# Rumin's kinetic energy bound without quadratic dispersion

The Lieb–Thirring inequality bounds the kinetic energy of fermions from below by a multiple of $\int n^{5/3}$, where $n$ is the density. The exponent rests on the assumption that a particle of momentum $p$ has kinetic energy $p^2/2$.

## Premises

We use Hartree atomic units, so the speed of light is $1/\alpha$, with $\alpha$ the fine-structure constant. The particles move in three dimensions and have $q$ spin states. Their one-particle density matrix $\gamma=\sum_j\nu_j|\phi_j\rangle\langle\phi_j|$ has finite trace, orthonormal $\phi_j$ and occupations $0\le\nu_j\le1$. The density, summed over spin, is $n=\sum_j\nu_j|\phi_j|^2$.

The kinetic energy is $T=\mathrm{Tr}\,[\varepsilon(|\mathbf p|)\gamma]$. The dispersion $\varepsilon$ is increasing and continuously differentiable, with $\varepsilon(0)=0$.

## Where the assumption enters

Split each orbital into parts with momenta below and above $k$, that is, at kinetic energy $\varepsilon(k)$. Call the densities of these parts $n_k^<$ and $n_k^>$. Since $\varepsilon(p)=\int_0^p\varepsilon'(k)\,dk$, Plancherel's theorem gives

$$T=\int d^3x\int_0^\infty\varepsilon'(k)\,n_k^>(\mathbf x)\,dk .$$

At a given point, each spin component of the low-momentum part is the overlap of $\phi_j$ with a function of squared norm $k^3/6\pi^2$. Bessel's inequality and $\nu_j\le1$ therefore give $n_k^<\le qk^3/6\pi^2$.

The triangle inequality gives $\sqrt n\le\sqrt{n_k^<}+\sqrt{n_k^>}$. With $k_F=(6\pi^2n/q)^{1/3}$, it follows that $n_k^>\ge n[1-(k/k_F)^{3/2}]^2$ for $k<k_F$. Discarding the nonnegative contribution of $k>k_F$ leaves

$$T\ge R=\int f(n)\,d^3x,\qquad f(n)=n\int_0^{k_F}\varepsilon'(k)\left[1-(k/k_F)^{3/2}\right]^2dk. \tag{1}$$

The bound on $n_k^>$ does not contain the dispersion, which enters through the weight $\varepsilon'(k)$. For a power $\varepsilon=p^s$, expanding the square gives

$$f(n)=\frac{9\,n\,k_F^s}{(s+3)(2s+3)}. \tag{2}$$

This is $3/(2s+3)$ times the Thomas–Fermi energy density $3nk_F^s/(s+3)$ of a filled Fermi sphere. In $d$ dimensions the exponent $3/2$ becomes $d/2$ and the factor becomes $d/(2s+d)$, which is $d/(d+4)$ for $s=2$.

Setting $\varepsilon=p^2/2$ in three dimensions yields Rumin's form of the inequality:

$$T\ge R_0=\frac{9}{70}\int nk_F^2\,d^3x=\frac37\,C_q\int n^{5/3}d^3x,\qquad C_q=\frac3{10}\left(\frac{6\pi^2}{q}\right)^{2/3}.$$

The constants are $C_2$ = 2.871 and $C_1$ = 4.558.

## The first correction

Take instead the relativistic dispersion, the same for each spin state:

$$\varepsilon(p)=\frac{\sqrt{1+\alpha^2p^2}-1}{\alpha^2},\qquad \varepsilon'(k)=\frac{k}{\sqrt{1+\alpha^2k^2}} .$$

Equation (1) still holds. For $u\ge0$, Taylor's theorem gives

$$1-\frac u2\le(1+u)^{-1/2}\le1-\frac u2+\frac{3u^2}{8}.$$

With $u=\alpha^2k^2$, the added terms correspond to $-\alpha^2p^4/8$ and $\alpha^4p^6/16$ in $\varepsilon$. The factor multiplying $\varepsilon'$ in (1) is nonnegative, so both inequalities survive integration. Using (2) with $s=4$ and $s=6$, and assuming the integrals finite, we obtain

$$R_0+R_1\le R\le R_0+R_1+R_2, \tag{3}$$

$$R_1=-\frac{9\alpha^2}{616}\int nk_F^4\,d^3x,\qquad R_2=\frac{\alpha^4}{240}\int nk_F^6\,d^3x .$$

The first correction $R_1$ is negative and proportional to $\int n^{7/3}$. The corrected inequality $T\ge R_0+R_1$ is itself a bound, and $R_2$ limits what is lost by stopping at this order.

Up to what density does the first correction describe the full bound? The plot shows the relativistic $f(n)$ and the integrands of the two outer members of (3), each divided by the integrand $f_0$ of $R_0$, so that they depend on the density only through $\alpha k_F$. At $\alpha k_F=1$ the full ratio, 0.910, is still closely bracketed by 0.886 and 0.919; at higher densities both inequalities remain valid, but the bracket widens quickly.

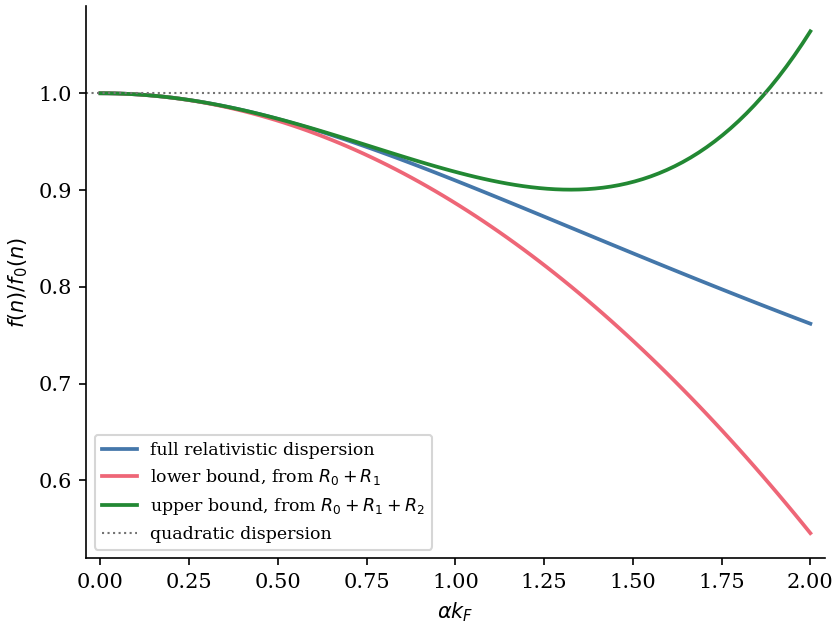

A smaller constant in front of $\int n^{5/3}$ cannot replace the correction. Compress a smooth orbital as $\lambda^{3/2}\phi(\lambda\mathbf x)$. Because $\varepsilon(p)\le p/\alpha$, its kinetic energy grows at most as $\lambda$, whereas $\int n^{5/3}$ grows as $\lambda^2$.

## The dual bound

For a potential $-U\le0$, let $\gamma$ project onto negative-energy eigenstates of $\varepsilon(|\mathbf p|)-U$. By (1), their eigenvalues satisfy

$$\sum_jE_j\ge\int\min_{n\ge0}\,[f(n)-Un]\,d^3x .$$

The function $f$ is convex, since $f'(n)=\int_0^{k_F}\varepsilon'(k)[1-(k/k_F)^{3/2}]\,dk$ increases with $n$. For quadratic dispersion the minimum lies at $k_F^2=14U/3$ and equals $-\tfrac25Un$. By stationarity, its first-order shift is the integrand of $R_1$ at that density. For small $\alpha^2U$, therefore,

$$\min_{n\ge0}[f(n)-Un]=-\frac{q\,(14/3)^{3/2}}{15\pi^2}\,U^{5/2}\left[1+\frac{35}{44}\alpha^2U+O(\alpha^4U^2)\right].$$

For $U=1/r$, the integral of $U^{5/2}$ diverges at large $r$ and that of $U^{7/2}$ at small $r$. We therefore evaluate the hydrogen correction from the density.

## Size in the hydrogen atom

Take a fixed point nucleus and the nonrelativistic ground state $\psi=e^{-r}/\sqrt\pi$, and keep this orbital for both dispersions. One spin state is occupied, so we may set $q=1$. Then $\int n^a\,d^3x=\pi^{1-a}/a^3$, and

$$R_0=\frac9{70}\left(\frac35\right)^3(6\pi)^{2/3},\qquad R_1=-\frac{9\alpha^2}{616}\left(\frac37\right)^3(6\pi)^{4/3},\qquad R_2=\frac{\pi^2\alpha^4}{180}.$$

The kinetic energy itself starts from $T_0=1/2$. From $p^2\psi=(2/r-1)\psi$ we find $\langle p^4\rangle=5$. Since $0\le p^2/2-\varepsilon\le\alpha^2p^4/8$, dominated convergence gives the first-order shift $T_1=-5\alpha^2/8$.

| Quantity | Quadratic dispersion (hartree) | First correction (hartree) | Relative change |
|---|---|---|---|
| Kinetic energy $T$ | 0.500 | −3.33 × 10⁻⁵ | −6.66 × 10⁻⁵ |
| Bound $R$ | 0.197 | −3.07 × 10⁻⁶ | −1.56 × 10⁻⁵ |

The expansion parameter $\alpha^2k_F^2$ peaks at the nucleus, where it is 3.77 × 10⁻⁴. By (3), the remainder after $R_1$ is at most $R_2$ = 1.55 × 10⁻¹⁰ hartree, a fraction 5.06 × 10⁻⁵ of $|R_1|$.

The kinetic energy falls more than the bound does, so the gap $T-R$ narrows, to first order by 3.02 × 10⁻⁵ hartree. With quadratic dispersion the bound reaches a fraction 0.393 of $T_0$ and leaves a gap of 0.303 hartree. The correction $|R_1|$ to the bound amounts to a fraction 1.01 × 10⁻⁵ of that gap.